# Inferring a phosphorus tail in Ge from mesh-dependent doses

## Question

A simulator samples a phosphorus tail in germanium exactly at equally spaced nodes, interpolates the concentration linearly between them and integrates the result over a window of depth $D=$ 80 nm. The tail is modelled as $C(x)=C_0e^{-x/L}$, with $x=0$ and $x=D$ both on nodes. Three meshes give the doses below. The data are made for this exercise and rounded to the digits shown.

| Reading | Node spacing (nm) | Cells in window | Dose (cm⁻²) |
|---|---|---|---|
| $P_1$ | 10 | 8 | 1.002 × 10¹³ |
| $P_2$ | 20 | 4 | 1.062 × 10¹³ |
| $P_4$ | 40 | 2 | 1.289 × 10¹³ |

Each reading therefore has a rounding error of at most $u=$ 5 × 10⁹ cm⁻². Spacing and window depth are taken as free of error.

Find the decay length $L$, the true dose $Q$ in the window and the concentration $C_0$ from $P_2$ and $P_4$. Derive their error bounds, and use $P_1$ as a check.

## (a) Dose error of one mesh

Let the spacing be $H$ and $s=H/L$. In a cell whose left node has concentration $C_i$, the right node has $C_ie^{-s}$. The linear interpolant and the true profile contain the doses

$$
\frac{H}{2}C_i(1+e^{-s}),\qquad C_iL(1-e^{-s}).
$$

Their ratio is

$$
f(s)=\frac{s}{2}\,\frac{1+e^{-s}}{1-e^{-s}}=\frac{s}{2}\coth\frac{s}{2}. \tag{1}
$$

It does not depend on $C_i$, so it is the same in every cell, and the dose of the whole window obeys $P_H=Q\,f(H/L)$. Since $\tanh z<z$ for $z>0$, $f>1$: the dose is overestimated. For small $s$, $f=1+s^2/12+O(s^4)$.

Linear interpolation of $\ln C$ would reproduce the straight line $\ln C_0-x/L$, and with it the true dose $Q$. Readings obtained that way would not depend on $H$. Here the dependence on $H$ is the signal from which $L$ follows.

## (b) Inversion

Take two readings with spacings $H$ and $2H$, and write $t=\tanh(s/2)$. The unknown $Q$ cancels from their ratio:

$$
r=\frac{P_{2H}}{P_H}=\frac{s\coth s}{(s/2)\coth(s/2)}=2t\coth s.
$$

With $\coth s=(1+t^2)/(2t)$ this becomes

$$
r=1+\tanh^2\frac{s}{2}. \tag{2}
$$

The right side rises strictly from 1 to 2 as $s$ runs from 0 to infinity. A ratio between these limits therefore fixes one positive $s$:

$$
s=2\,\mathrm{artanh}\sqrt{r-1},\qquad L=\frac{H}{s},\qquad Q=P_H\frac{2t}{s}. \tag{3}
$$

Integrating the model over the window gives $Q=C_0L(1-e^{-D/L})$, hence

$$
C_0=\frac{Q}{L\,(1-e^{-D/L})}. \tag{4}
$$

For $P_2$ and $P_4$, $H=$ 20 nm. The steps are:

- $r=$ 1.2137
- $t=\sqrt{r-1}=$ 0.4623
- $s=$ 1.001
- $L=$ 19.99 nm
- $Q=$ 9.815 × 10¹² cm⁻²
- $C_0=$ 5.001 × 10¹⁸ cm⁻³

## (c) How the rounding errors carry through

Let $\delta_H$ and $\delta_{2H}$ be the relative errors of the two readings. To first order, $d\ln r=\delta_{2H}-\delta_H$.

**Decay length.** From (2), $dr/ds=t(1-t^2)$. Since $(1-t^2)/(1+t^2)=1/\cosh s$,

$$
d\ln L=-\frac{ds}{s}=-A\,(\delta_{2H}-\delta_H),\qquad A=\frac{\cosh s}{s\tanh(s/2)}. \tag{5}
$$

**Dose.** From $r=1+t^2$, $dt/t=\dfrac{1+t^2}{2t^2}\,d\ln r$. Then (3) gives

$$
d\ln Q=\delta_H+B\,(\delta_{2H}-\delta_H),\qquad B=\frac{1+t^2}{2t^2}-A. \tag{6}
$$

**Concentration.** With $y=D/L$, differentiating (4) gives $d\ln C_0=d\ln Q-g\,d\ln L$, where $g=1-y/(e^y-1)$. Hence

$$
d\ln C_0=\delta_H+K\,(\delta_{2H}-\delta_H),\qquad K=B+gA. \tag{7}
$$

The rounding bounds are $|\delta_H|\le\varepsilon_H=u/P_H$ and $|\delta_{2H}|\le\varepsilon_{2H}=u/P_{2H}$. The two errors may have either sign, so the first-order worst cases are

$$
\left|\frac{\Delta L}{L}\right|\le A(\varepsilon_H+\varepsilon_{2H}),\qquad
\left|\frac{\Delta Q}{Q}\right|\le|1-B|\varepsilon_H+|B|\varepsilon_{2H},
$$

and the bound for $C_0$ is that for $Q$ with $K$ in place of $B$.

For the pair $P_2,P_4$ the coefficients are $A=$ 3.34, $B=$ −0.498 and $K=$ 2.59. The results with their bounds are:

| Quantity | Value | Bound (±) |
|---|---|---|
| $L$ (nm) | 19.99 | 0.06 |
| $Q$ (cm⁻²) | 9.815 × 10¹² | 8.8 × 10⁹ |
| $C_0$ (cm⁻³) | 5.001 × 10¹⁸ | 8.8 × 10¹⁵ |

## (d) Why the coarser pair was chosen

As $s\to0$, $s^2A\to2$. The amplification of data errors in $L$ thus grows as $2/s^2$ when the mesh is refined: the two doses approach each other, while their rounding stays the same.

The full range of $L$ can also be found without linearising. By (3), $L$ falls as $r$ rises, so its ends belong to the extreme ratios $(P_{2H}\pm u)/(P_H\mp u)$.

| Pair | $A$ | $L$ (nm) | Lowest $L$ (nm) | Highest $L$ (nm) |
|---|---|---|---|---|
| $P_1,P_2$ | 9.22 | 20.02 | 19.84 | 20.20 |
| $P_2,P_4$ | 3.34 | 19.99 | 19.93 | 20.05 |

The coarser pair gives the narrower range.

## (e) Check with the unused reading

The values of $L$ and $Q$ from part (b) predict, through (1), the dose on the finest mesh:

$$
P_1^{\text{pred}}=Q\,f(h_1/L),
$$

where $h_1=$ 10 nm. The prediction is 1.0018 × 10¹³ cm⁻², against the reading of 1.002 × 10¹³ cm⁻². The difference is smaller than $u$, so the third reading agrees with the exponential model within its rounding.

With the inferred $L$, the relative overestimates $f-1$ on the three meshes are 2.08%, 8.21% and 31.3%, from the finest to the coarsest.

The dose curve levels off towards fine meshes, where it approaches the true dose $Q$, drawn as a horizontal line. Plotted is $Q\,f(H/L)$ against the node spacing $H$, with $L=$ 19.99 nm and $Q=$ 9.815 × 10¹² cm⁻² held fixed, together with the three readings. The curve passes through $P_2$ and $P_4$ by construction, and the unused reading $P_1$ falls on it within its rounding.

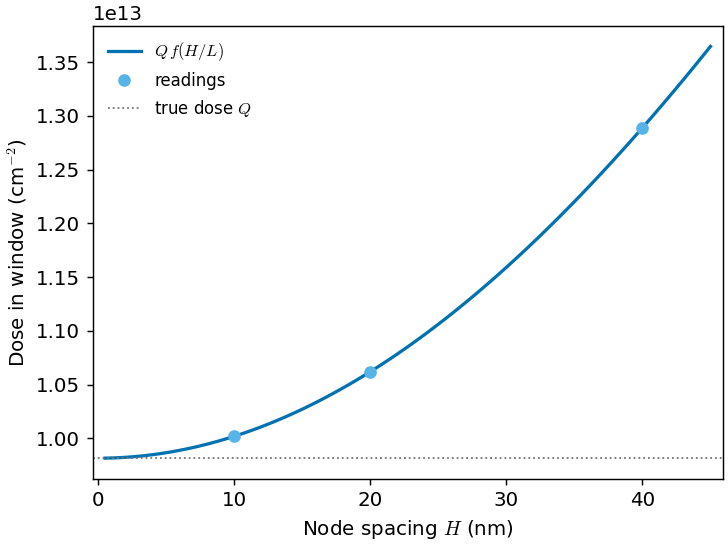

**Answer:** $L=$ 19.99 ± 0.06 nm and $C_0=$ 5.001 × 10¹⁸ cm⁻³ with a bound of 8.8 × 10¹⁵ cm⁻³. The true dose in the window is $Q=$ 9.815 × 10¹² cm⁻² with a bound of 8.8 × 10⁹ cm⁻². All three bounds are first-order worst cases for rounding of the two readings used.